# Damping of the gate loop by common-source inductance

## Question

Four identical gallium nitride transistors are connected in parallel. Their sources meet at a node from which one shared trace leads to the power return. The gate drives are referenced to the far end of this trace, so gate current and drain current both flow through it.

(a) Derive the response of the gate-source voltages to the drive voltages in saturation. (b) Show that source inductance acts as an added gate resistance. (c) Find the damping ratio. (d) Prove that the current rise is slowed. (e) Evaluate the result for a model set of four transistors.

## Premises and conventions

All voltages and currents are deviations from a steady operating point, and they vanish before $t=0$. Gate current $i_{g,k}$ is positive into the gate, and drain current $i_{d,k}$ is positive into the drain. The index $k$ runs from 1 to $N$, with $N=4$ here.

1. Each transistor stays in saturation with constant transconductance $g_m>0$ and zero output conductance: $i_{d,k}=g_m v_k$, where $v_k$ is the gate-source voltage at the device.
2. The gate-source capacitance $C$ is constant. The Miller current through the gate-drain capacitance and the drain-source displacement current are set to zero. Hence $i_{g,k}=C\,dv_k/dt$.
3. Each gate leg has resistance $R_g>0$ and inductance $L_g>0$ and is fed by an ideal voltage source $u_k$.
4. Each source has its own inductance $\ell$ before the common node. The shared trace has inductance $L_c$. Mutual inductances and trace resistances are set to zero.

## (a) Response of the four gate loops [5 marks]

Kirchhoff's voltage law around loop $k$ gives

$$u_k=R_g i_{g,k}+L_g\frac{di_{g,k}}{dt}+v_k+\ell\frac{d}{dt}(i_{g,k}+i_{d,k})+L_c\frac{d}{dt}\sum_{j=1}^{N}(i_{g,j}+i_{d,j}).$$

The last sum appears because the trace carries the source currents of all transistors. Take the Laplace transform with zero initial values and insert $I_{g,k}=sCV_k$ and $I_{d,k}=g_mV_k$:

$$U_k=\left[1+s(R_gC+g_m\ell)+s^2C(L_g+\ell)\right]V_k+sL_c(g_m+sC)\sum_{j=1}^{N}V_j .$$

Write $\bar U$ and $\bar V$ for the averages over the transistors. Averaging the equation replaces $\sum_jV_j$ by $N\bar V$. With

$$L_s=\ell+NL_c$$

the result is

$$\frac{\bar V}{\bar U}=\frac{1}{1+s(R_gC+g_mL_s)+s^2C(L_g+L_s)} .\tag{1}$$

Subtracting the averaged equation from equation $k$ cancels the term in $L_c$:

$$\frac{V_k-\bar V}{U_k-\bar U}=\frac{1}{1+s(R_gC+g_m\ell)+s^2C(L_g+\ell)} .\tag{2}$$

The shared trace therefore enters the common response with $N$ times its inductance, and it does not enter the differences between transistors.

## (b) The added gate resistance [3 marks]

A series circuit of resistance $R$, inductance $L$ and capacitance $C$, with its output taken across $C$, has the denominator $1+sRC+s^2LC$. Comparison with (1) gives

$$L=L_g+L_s,\qquad R=R_g+R_{\rm add},\qquad R_{\rm add}=\frac{g_mL_s}{C}.\tag{3}$$

The time domain shows the origin of this term. For equal drives, the drain currents induce the voltage $L_sg_m\,dv/dt$ in each loop. Since $dv/dt=i_g/C$, this voltage equals $(g_mL_s/C)\,i_g$. It is proportional to the gate current and opposes the drive, as the voltage across a resistor does.

## (c) Damping ratio [4 marks]

Write the denominator of (1) as $1+2\zeta s/\omega_0+s^2/\omega_0^2$. Then

$$\omega_0=\frac{1}{\sqrt{C(L_g+L_s)}},\qquad \zeta=\frac{1}{2}\left(R_g+\frac{g_mL_s}{C}\right)\sqrt{\frac{C}{L_g+L_s}} .\tag{4}$$

The response oscillates for $\zeta<1$ and does not oscillate for $\zeta\ge1$.

If inductance is moved from the gate leg to the source leg at fixed $L_g+L_s$, the square root is unchanged and $\zeta$ rises. If $L_s$ is increased at fixed $L_g$, differentiation gives

$$\frac{\partial\zeta}{\partial L_s}=\frac{g_m(2L_g+L_s)-R_gC}{4\sqrt C\,(L_g+L_s)^{3/2}} .$$

In this second case $\zeta$ rises when $g_m(2L_g+L_s)>R_gC$.

## (d) Slower current rise [5 marks]

Let all drives step by $U>0$ at $t=0$. Define $\tau=\omega_0t$ and $y=v/U$. By premise 1, $y$ is also the drain current divided by its final value $g_mU$. With $p$ as the Laplace variable belonging to $\tau$,

$$Y(p)=\frac{1}{p\,(1+2\zeta p+p^2)} .$$

**Fixed total inductance.** Here $\omega_0$ is fixed, and the comparison is between two values $\zeta_1<\zeta_2$. Let $h=dy/d\tau$. Since $y(0)=0$, its transform is $1/(1+2\zeta p+p^2)$. Differentiating $Y$ gives

$$\frac{\partial Y}{\partial\zeta}=-\frac{2}{(1+2\zeta p+p^2)^2}
\quad\Rightarrow\quad
\frac{\partial y}{\partial\zeta}=-2\int_0^\tau h(\tau')\,h(\tau-\tau')\,d\tau' \tag{5}$$

by the convolution theorem. The inverse transform of $1/(1+2\zeta p+p^2)$ is

$$h=\begin{cases}e^{-\zeta\tau}\sin(\kappa\tau)/\kappa, & \zeta<1,\ \kappa=\sqrt{1-\zeta^2}\\ \tau e^{-\tau}, & \zeta=1\\ e^{-\zeta\tau}\sinh(\kappa\tau)/\kappa, & \zeta>1,\ \kappa=\sqrt{\zeta^2-1}.\end{cases}$$

Thus $h>0$ for $0<\tau<\tau_p$, where $\tau_p=\pi/\kappa$ for $\zeta<1$ and $\tau_p=\infty$ for $\zeta\ge1$. As $\zeta$ increases from $\zeta_1$ to $\zeta_2$, $\tau_p$ does not decrease. The integral in (5) is therefore positive along the whole path for $0<\tau<\tau_p(\zeta_1)$. Integration over $\zeta$ gives $y_2(\tau)<y_1(\tau)$ on this interval.

Take any fraction $\lambda$ with $0<\lambda<1$. The curve $y_1$ rises through $\lambda$ before $\tau_p(\zeta_1)$: for $\zeta_1<1$ it reaches $1+e^{-\pi\zeta_1/\kappa_1}>1$ at $\tau_p$, and for $\zeta_1\ge1$ it tends to 1. Up to that crossing, $y_2<y_1\le\lambda$. Since $y_2$ is continuous and tends to 1, it crosses $\lambda$ later. Every such fraction of the final current is reached later when inductance is moved into the source leg.

**Fixed gate inductance.** Define the mean delay as the area between the final value and the response. Both poles have negative real parts, so the area is finite and equals the transform of $1-y$ at $s=0$:

$$T_d=\int_0^\infty(1-y)\,dt=\lim_{s\to0}\frac1s\left[1-\frac{1}{1+2\zeta s/\omega_0+s^2/\omega_0^2}\right]=\frac{2\zeta}{\omega_0}=R_gC+g_mL_s .\tag{6}$$

Source inductance lengthens this delay by $g_mL_s$, whatever the value of $L_g$.

## (e) Four transistors on one source trace [3 marks]

The model uses these assumed parameters for each transistor: $g_m$ = 20 A/V, $C$ = 1 nF, $R_g$ = 1 Ω, $L_g$ = 1 nH and $\ell$ = 0.02 nH. The shared trace has an assumed inductance $L_c$ = 0.05 nH. All four drives step by 1 V.

The effective source inductance is $L_s=\ell+4L_c$ = 0.220 nH. Equation (3) gives $R_{\rm add}$ = 4.40 Ω, which exceeds $R_g$. The total current of the four transistors finally rises by $4g_mU$ = 80 A.

The reference circuit has the same total inductance, placed entirely in the gate leg, and no source inductance. Its damping ratio is $\zeta_0=\tfrac12R_g\sqrt{C/(L_g+L_s)}$. Integrating $h$ from $y(0)=0$ gives the step responses

$$y=1-e^{-\zeta\tau}\left[\cos\kappa\tau+\frac{\zeta}{\kappa}\sin\kappa\tau\right]\quad(\zeta<1),$$

$$y=1-e^{-\zeta\tau}\left[\cosh\kappa\tau+\frac{\zeta}{\kappa}\sinh\kappa\tau\right]\quad(\zeta>1).$$

Solving $y=9/10$ for its first root and dividing by $\omega_0$ gives the time $t_{9/10}$. Equation (6) gives $T_d$.

| Quantity | Reference, no source inductance | Shared source trace |
|---|---|---|
| Damping ratio | 0.453 | 2.44 |
| $t_{9/10}$ in ns | 2.25 | 12.1 |
| $T_d$ in ns | 1 | 5.40 |

The source inductance turns an oscillating response into a non-oscillating one and multiplies $t_{9/10}$ by 5.40.

Compared with the reference circuit, the shared source trace gives a slower current rise without overshoot. The figure shows both step responses $y$ against time, with $g_m$ = 20 A/V, $C$ = 1 nF, $R_g$ = 1 Ω and the total inductance of 1.22 nH held fixed. The reference current crosses the line $y=9/10$ first, overshoots its final value and then oscillates about it, while the current with the shared trace approaches the same value from below.

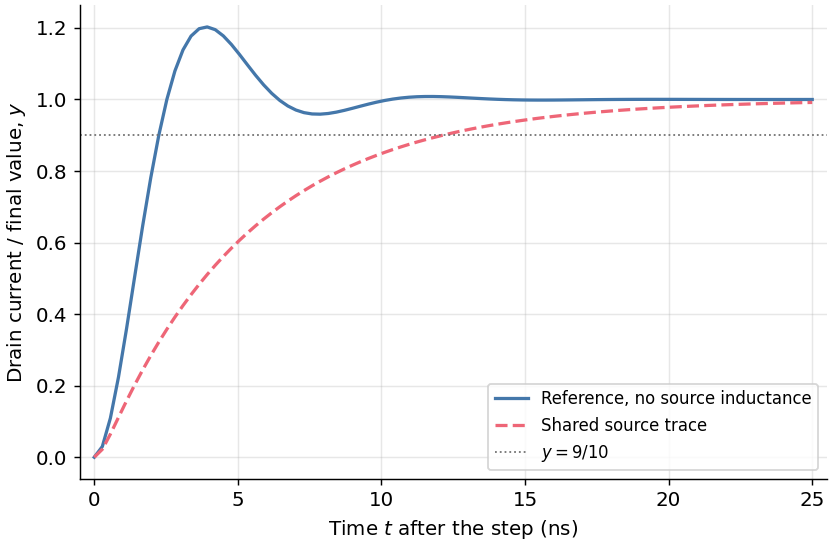

For differences between the transistors, (2) requires $\ell$ in place of $L_s$ in (4). The damping ratio is then 0.693, which is below 1. In this model the common current rises without oscillation, while an imbalance between the four gates decays with oscillation, because the shared trace adds no damping to it.